\section{Quantum-limited signal-to-noise ratio of coherent detection}

A coherent receiver superposes a weak signal beam of power $P_s$ on a local oscillator of power $P_L$ and detects the sum with a photodiode. In heterodyne detection the two optical frequencies differ by an intermediate frequency; in homodyne detection they are equal and the phases are locked. This section derives the signal-to-noise ratio (SNR) of both schemes, including imperfect mode matching, and the local-oscillator power needed to approach the quantum limit.

\subsection{Premises and conventions}

\begin{enumerate}
\item Both beams fall entirely on the detector at normal incidence. The quantum efficiency $\eta$ is uniform over its area, and the photon energy $h\nu$ is taken as the same for both beams.
\item The beams have steady powers. Photoelectrons form a Poisson process with rate $\eta P(t)/(h\nu)$, where $P(t)$ is the total optical power averaged over an optical cycle. The dark current $I_d$ is an independent Poisson process with rate $I_d/q$, where $q$ is the elementary charge.
\item The amplifier adds independent current noise, referred to its input, with a one-sided spectral density $S_a$ that is flat over the passband.
\item The receiver filter has a real impulse response $g(t)$ and transfer function $G(f)$. Its noise bandwidth is
\begin{equation}
B_n=\int_0^\infty |G(f)|^2\,df .
\end{equation}
For homodyne detection $G(0)=1$ and $B_n=B$, the baseband width. For heterodyne detection $|G|=1$ at the intermediate frequency, $G(0)=0$, and $B_n=B_{\mathrm{IF}}$.
\item The SNR is the signal power divided by the noise variance, both taken for the current at the filter output. The signal is the interference term of the mean current.
\end{enumerate}

The responsivity is $\mathcal R=\eta q/(h\nu)$.

\subsection{The interference term}

Write the complex field in the detector plane as
\begin{equation}
\mathbf U(\mathbf r,t)=\sqrt{P_L}\,\mathbf u_L(\mathbf r)e^{-i\omega_L t}
+\sqrt{P_s}\,\mathbf u_s(\mathbf r)e^{-i\omega_s t},
\qquad \int|\mathbf u_{L,s}|^2\,dA=1,
\end{equation}
scaled so that $|\mathbf U|^2$ is the irradiance averaged over an optical cycle. The vectors $\mathbf u_L$ and $\mathbf u_s$ contain the spatial profile, polarisation and phase of each beam. Define the normalised field overlap
\begin{equation}
\kappa=\int \mathbf u_L^{*}\cdot\mathbf u_s\,dA=|\kappa|e^{i\theta}.
\end{equation}
The Cauchy--Schwarz inequality gives $|\kappa|\le 1$, with equality when the two normalised fields differ by a constant phase factor.

Integrating $|\mathbf U|^2$ over the detector gives the two separate powers and twice the real part of the cross term. With $\Omega=\omega_s-\omega_L$,
\begin{equation}
P(t)=P_L+P_s+2|\kappa|\sqrt{P_LP_s}\,\cos(\Omega t-\theta).
\label{eq:power}
\end{equation}
Multiplication by $\mathcal R$ turns the last term into the signal current.

\emph{Heterodyne detection.} Here $\Omega\neq0$. The filter passes the beat with its amplitude unchanged and blocks the constant terms. Since the average of $\cos^2$ over a period is $1/2$, the signal power is
\begin{equation}
\overline{i_s^2}=\tfrac12\left(2\mathcal R|\kappa|\sqrt{P_LP_s}\right)^2
=2\mathcal R^2|\kappa|^2P_LP_s .
\label{eq:hetsignal}
\end{equation}

\emph{Homodyne detection.} Here $\Omega=0$. Let binary data shift the signal phase by $0$ or $\pi$, with equal probability, and let the phase be constant over the memory of the filter. The phase lock sets $\theta$ to $0$ or $\pi$, where $\cos^2\theta$ has its maximum. The signal current is then $\pm2\mathcal R|\kappa|\sqrt{P_LP_s}$, and its square is
\begin{equation}
i_s^2=4\mathcal R^2|\kappa|^2P_LP_s .
\label{eq:homsignal}
\end{equation}
The homodyne signal power is twice the heterodyne value because the current stays at the extreme of the cosine.

\subsection{The noise}

Each photoelectron or dark electron released at time $t_k$ contributes $q\,g(t-t_k)$ to the filtered current. For a Poisson process of rate $\lambda(t)$, Campbell's theorem gives the variance
\begin{equation}
\operatorname{Var} i(t)=q^2\int\lambda(t')\,g^2(t-t')\,dt' .
\label{eq:campbell}
\end{equation}
Average this over one beat period in the heterodyne case, or over the two equally likely phases in the homodyne case. The cosine in Eq.~\eqref{eq:power} drops out, so $\lambda$ is replaced by its mean,
\begin{equation}
\bar\lambda=\frac{\mathcal R(P_L+P_s)+I_d}{q}.
\end{equation}
Because $g$ is real, $|G(f)|$ is even, and Parseval's theorem gives
\begin{equation}
\int g^2(t)\,dt=2\int_0^\infty|G(f)|^2\,df=2B_n .
\end{equation}
The averaged shot-noise variance is therefore $2q^2\bar\lambda B_n$. Adding the independent amplifier noise yields
\begin{equation}
\sigma^2=\left\{2q\left[\mathcal R(P_L+P_s)+I_d\right]+S_a\right\}B_n .
\label{eq:noise}
\end{equation}

\subsection{The SNR and its strong-oscillator limit}

Dividing Eq.~\eqref{eq:homsignal} by Eq.~\eqref{eq:noise} gives
\begin{equation}
\mathrm{SNR}_{\mathrm{hom}}=
\frac{4\mathcal R^2|\kappa|^2P_LP_s}
{\left\{2q\left[\mathcal R(P_L+P_s)+I_d\right]+S_a\right\}B}.
\label{eq:full}
\end{equation}
To separate the dependence on $P_L$, express the dark and amplifier noise as an equivalent optical power,
\begin{equation}
P_c=\frac{1}{\mathcal R}\left(I_d+\frac{S_a}{2q}\right).
\label{eq:pc}
\end{equation}
The expression in braces in Eq.~\eqref{eq:full} is then $2q\mathcal R(P_L+P_s+P_c)$. Cancelling one factor $\mathcal R$ and inserting $\mathcal R/q=\eta/(h\nu)$ gives
\begin{equation}
\mathrm{SNR}_{\mathrm{hom}}=
\frac{2\eta|\kappa|^2P_s}{h\nu B}\;
\frac{P_L}{P_L+P_s+P_c}.
\label{eq:homfinite}
\end{equation}
The heterodyne signal power, Eq.~\eqref{eq:hetsignal}, is half as large, so the same steps give
\begin{equation}
\mathrm{SNR}_{\mathrm{het}}=
\frac{\eta|\kappa|^2P_s}{h\nu B_{\mathrm{IF}}}\;
\frac{P_L}{P_L+P_s+P_c}.
\end{equation}

The last factor increases with $P_L$ and tends to 1. For $P_L\gg P_s+P_c$ the SNRs approach their quantum limits:
\begin{equation}
\boxed{\;
\mathrm{SNR}_{\mathrm{het}}\to\frac{\eta|\kappa|^2P_s}{h\nu B_{\mathrm{IF}}},
\qquad
\mathrm{SNR}_{\mathrm{hom}}\to\frac{2\eta|\kappa|^2P_s}{h\nu B}
\;}
\label{eq:limits}
\end{equation}
For matched modes, $|\kappa|=1$. Otherwise, mode mismatch replaces $\eta$ by $\eta|\kappa|^2$ in these limits. The oscillator power cancels because signal power and oscillator shot noise are both proportional to it.

Equality of the oscillator shot noise and all remaining noise, $P_L=P_s+P_c$, gives half the limit. To reach a fraction $F<1$ of the limit, set the last factor in Eq.~\eqref{eq:homfinite} equal to $F$ and solve:
\begin{equation}
P_L=\frac{F}{1-F}\,(P_s+P_c).
\end{equation}

The ratio of the homodyne to the heterodyne limit is $2B_{\mathrm{IF}}/B$. It equals 2 for equal noise bandwidths. If double-sideband data of baseband width $B$ occupy $B_{\mathrm{IF}}=2B$, it equals 4 at the filter outputs, before the heterodyne signal is demodulated.

\subsection{Illustration: a homodyne intersatellite link}

Consider a model homodyne receiver for an intersatellite link at a vacuum wavelength of 1064 nm. The assumed parameters are a quantum efficiency of 0.8, a received power of 10 nW, an oscillator power of 5 mW, a baseband noise bandwidth of 1 GHz, a dark current of 10 nA and an amplifier noise density of 10⁻²² A$^2$/Hz.

Both beams are assumed to be coaxial Gaussians with equal polarisation and flat wavefronts at the detector. Their assumed field radii, at which the field falls to $1/e$ of its axial value, are $w_L=$ 40 $\mu$m and $w_s=$ 60 $\mu$m. The detector is taken as wide enough for the overlap integral to extend to infinity. With $|\mathbf u_j|=\sqrt{2/\pi}\,w_j^{-1}e^{-r^2/w_j^2}$,
\begin{equation}
|\kappa|=\frac{2}{\pi w_Lw_s}\int_0^\infty
e^{-r^2(1/w_L^2+1/w_s^2)}\,2\pi r\,dr
=\frac{2w_Lw_s}{w_L^2+w_s^2}.
\end{equation}
This gives $|\kappa|^2=$ 0.852.

The photon energy is $h\nu=hc/\lambda=$ 1.17 eV, and the responsivity is 0.687 A/W. Equation~\eqref{eq:pc} gives $P_c=$ 0.455 mW. The oscillator power is 11.0 times $P_s+P_c$, so the receiver reaches a fraction 0.917 of its quantum limit.

From Eq.~\eqref{eq:limits}, the quantum-limited SNR is 73.0, or 18.6 dB with the convention $10\log_{10}\mathrm{SNR}$. Equation~\eqref{eq:homfinite} gives the SNR at the stated oscillator power:
\begin{equation}
\mathrm{SNR}_{\mathrm{hom}}=\text{66.9},
\end{equation}
which is 18.3 dB. With perfect mode matching and all other parameters unchanged, it would be 78.6, or 19.0 dB.

Both curves reach half of their quantum limit at the same oscillator power, $P_L=P_s+P_c=$ 0.455 mW. They show $\mathrm{SNR}_{\mathrm{hom}}$ from Eq.~\eqref{eq:homfinite} against $P_L$ for the assumed field radii and for perfect mode matching, with the received power fixed at 10 nW, the noise bandwidth at 1 GHz and the other receiver parameters as above. Mode mismatch lowers the SNR by the same factor $|\kappa|^2$ at every oscillator power.

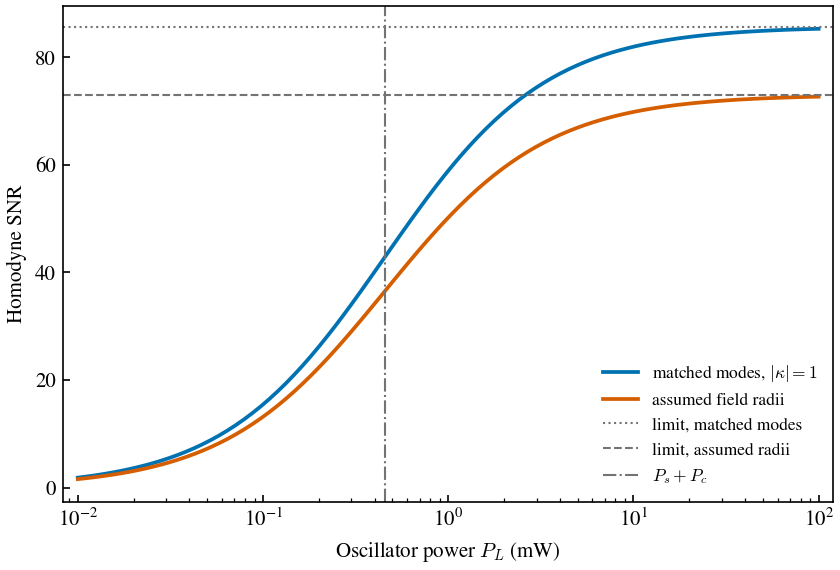

